\section*{Problem}

A model of LiNbO$_3$ near its $R3c$ to $R\bar{3}c$ transition rests on the following assumptions. The hexagonal axis is $c=1400$ pm, and the neutron scattering lengths are real: $b_{\mathrm{Nb}}=7$ fm, $b_{\mathrm{O}}=6$ fm, $b_{\mathrm{Li}}=-2$ fm. Projected on the axis, the structure has period $c/6$ and one formula unit per period: Nb at $z=0$, three O at $c/12$, and two half-occupied Li sites at $c/12+z_1$ and $c/12+z_2$, with $z_1>0>z_2$. The atoms are at rest, and the NbO$_3$ framework stays centrosymmetric and fixes the origin. Write
\begin{equation}
z_1=\delta+s,\qquad z_2=\delta-s .
\end{equation}
For $\delta=0$ inversion exchanges the Li sites and the group is $R\bar{3}c$; a shift $\delta\neq0$ lowers it to $R3c$.

The kinematic intensities $I=|F|^2$ per formula unit, in fm$^2$, were made for this exercise. Their errors are independent, each with standard deviation $\sigma=2$ fm$^2$.

\begin{center}
\begin{tabular}{lcccc}
Reflection & $0\,0\,6$ & $0\,0\,12$ & $0\,0\,18$ & $0\,0\,24$ \\
\hline
Set I & 92 & 631 & 148 & 691 \\
Set II & 94 & 629 & 158 & 728
\end{tabular}
\end{center}

(a) Show that refinement in $R3c$ is singular at $\delta=0$. (b) Infer $s$ and $|\delta|$ from each set. (c) Propagate the errors and find the correlation of $z_1$ and $z_2$. (d) Find which reflections carry the information on $\delta$.

\section*{Solution}

\textbf{(a)} Take $F=\sum_j b_j e^{ikz_j}$, summed over the sites of one period at their full heights and weighted by occupancy, with $k=2\pi l/c$ and $l=6n$. Since $e^{ikc/12}=(-1)^n$,
\begin{equation}
F=P+Qe^{ik\delta},\qquad P=b_{\mathrm{Nb}}+3(-1)^n b_{\mathrm{O}},\qquad Q=(-1)^n b_{\mathrm{Li}}\cos ks .
\end{equation}
In $F=A+iB$, the part $B=Q\sin k\delta$ is of first order in $\delta$, while $A=P+Q\cos k\delta$ departs from $A_0=P+Q$ at second order. Hence
\begin{equation}\label{eq:int}
I=P^2+Q^2+2PQ\cos k\delta=A_0^2-PQk^2\delta^2+O(\delta^4).
\end{equation}
The intensity is even in $\delta$, so the data leave its sign open. Minimising $\chi^2=\sum(I_{\mathrm{obs}}-I)^2/\sigma^2$ over parameters $p_i$ involves the normal matrix
\begin{equation}
N_{ij}=\frac{1}{\sigma^2}\sum_n\frac{\partial I_n}{\partial p_i}\frac{\partial I_n}{\partial p_j}.
\end{equation}
At $\delta=0$ the derivative $\partial I/\partial\delta=-2PQk\sin k\delta$ vanishes for every reflection. The matrix $N$ for $(s,\delta)$ then has a zero row and column and cannot be inverted.

\textbf{(b)} Refine $t=\delta^2$ instead. Because $\cos k\sqrt{t}$ is a power series in $t$, the intensity is smooth at $t=0$. With $\delta=\sqrt{t}$,
\begin{equation}\label{eq:der}
\begin{aligned}
\frac{\partial I}{\partial s}&=-2(-1)^n b_{\mathrm{Li}}\,k\,(Q+P\cos k\delta)\sin ks,\\
\frac{\partial I}{\partial t}&=-PQk\,\frac{\sin k\delta}{\delta}\;\longrightarrow\;-PQk^2\quad(t\to0).
\end{aligned}
\end{equation}
Let $J$ be the $4\times2$ matrix of these derivatives and $r$ the column of residuals $I_{\mathrm{obs}}-I$. Minimising $\chi^2$ for the linearised model gives the Gauss--Newton step
\begin{equation}\label{eq:step}
\begin{pmatrix}\Delta s\\ \Delta t\end{pmatrix}=\frac{M^{-1}J^{T}r}{\sigma^2},\qquad M=\frac{J^{T}J}{\sigma^2}.
\end{equation}
Start from $t=1$ pm$^2$ and $s=29.9$ pm, the smallest value that reproduces $0\,0\,12$ of set II with $\delta=0$. The iteration converges to the following values, with two degrees of freedom in each fit.

\begin{center}
\begin{tabular}{lcccc}
 & $s$ (pm) & $t$ (pm$^2$) & $|\delta|$ (pm) & $\chi^2$ \\
\hline
Set I & 30.21 & 69.81 & 8.36 & 1.4 \\
Set II & 30.08 & 0.42 & 0.65 & 1.3
\end{tabular}
\end{center}

\textbf{(c)} In the model linearised about the solution, data errors $\varepsilon$ displace $(s,t)$ by Eq.~\eqref{eq:step} with $r$ replaced by $\varepsilon$. As $\langle\varepsilon\varepsilon^T\rangle$ is $\sigma^2$ times the unit matrix, the covariance matrix is
\begin{equation}
C=M^{-1}\frac{J^TJ}{\sigma^2}M^{-1}=M^{-1},
\end{equation}
with $\sigma_s^2=C_{ss}$ and $\sigma_t^2=C_{tt}$. It stays finite at $t=0$, where $\det M=0.81$ pm$^{-6}$ for the $s$ of set II. The relation $dt=2\delta\,d\delta$ gives
\begin{equation}
\det N=4t\det M,\qquad \sigma_\delta=\frac{\sigma_t}{2\delta},\qquad \operatorname{cov}(s,\delta)=\frac{C_{st}}{2\delta}.
\end{equation}
The paired heights $z_{1,2}=\delta\pm s$ have variances $\sigma_\delta^2+\sigma_s^2\pm2\operatorname{cov}(s,\delta)$ and covariance $\sigma_\delta^2-\sigma_s^2$. Their correlation coefficient is therefore
\begin{equation}
\rho=\frac{C_{tt}-4tC_{ss}}{\sqrt{(C_{tt}+4tC_{ss})^2-16tC_{st}^2}}.
\end{equation}
As $t\to0$, $\sigma_\delta$ diverges and $\rho\to+1$, while the difference $z_1-z_2=2s$ keeps a finite error.

\begin{center}
\begin{tabular}{lcccc}
 & $\sigma_s$ (pm) & $\sigma_t$ (pm$^2$) & $\sigma_\delta$ (pm) & $\rho$ \\
\hline
Set I & 0.37 & 3.9 & 0.23 & $-0.43$ \\
Set II & 0.33 & 3.4 & 2.6 & $0.97$
\end{tabular}
\end{center}

Linearising $\delta=\sqrt{t}$ presupposes $\sigma_t\ll t$. Set I has $t/\sigma_t=18$, so within the model it is acentric, with $|\delta|=(8.36\pm0.23)$ pm.

Set II has $t<\sigma_t$, so its $\sigma_\delta$ does not define an error interval. Mapping the interval $t\pm\sigma_t$, cut off at zero, gives instead
\begin{equation}
0\le|\delta|\le\sqrt{t+\sigma_t}=2.0\ \mathrm{pm}.
\end{equation}
This set is compatible with $R\bar{3}c$. At $t=0$ the bound is $\sqrt{\sigma_t}\propto\sigma^{1/2}$, so halving it takes data errors four times smaller.

The plot below shows $\chi^2$ against $\delta$, with $s$ held at its fitted value, 30.21 pm for set I and 30.08 pm for set II. Both curves are even in $\delta$, and set I has two sharp minima at $\delta=\pm8.36$ pm, separated by a high barrier at the centrosymmetric structure. Set II has instead a flat valley around $\delta=0$, in which the minima at $\pm0.65$ pm cannot be told from zero shift.

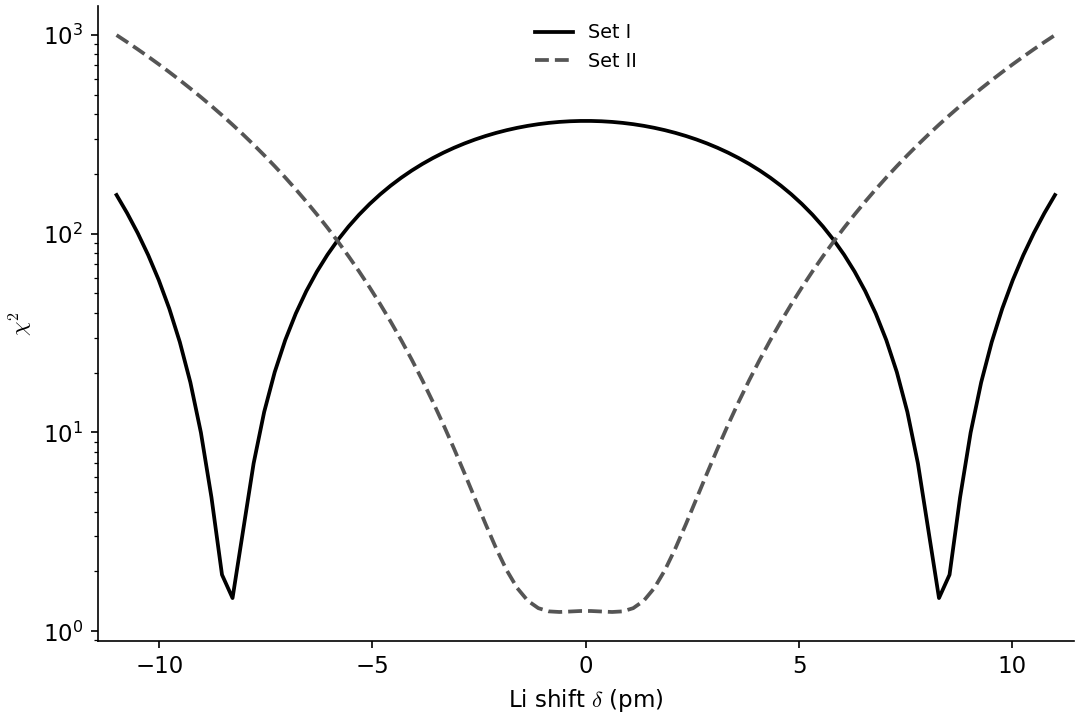

\textbf{(d)} The $\delta^2$ term of Eq.~\eqref{eq:int} is the sum of $Q^2k^2\delta^2$ from $B^2$ and $-A_0Qk^2\delta^2$ from $A^2$. Reflections with large $A_0$ thus carry information on $t$ too: by Eq.~\eqref{eq:der}, each reflection adds $(PQk^2/\sigma)^2$ to $M_{tt}$ at $t=0$. In set II the strongest one, $0\,0\,24$, supplies 97\% of $M_{tt}$.

If the variances are instead $\kappa I$ with constant $\kappa$, a reflection adds $(\partial I/\partial\delta)^2/(\kappa I)$ to $N_{\delta\delta}$. As $\delta\to0$ this tends to zero for $A_0\neq0$. For $A_0=0$, Eq.~\eqref{eq:int} becomes $I=2Q^2(1-\cos k\delta)$ and the limit is $4Q^2k^2/\kappa$. With these weights, the reflections with $A_0=0$ are the ones whose contribution survives the limit.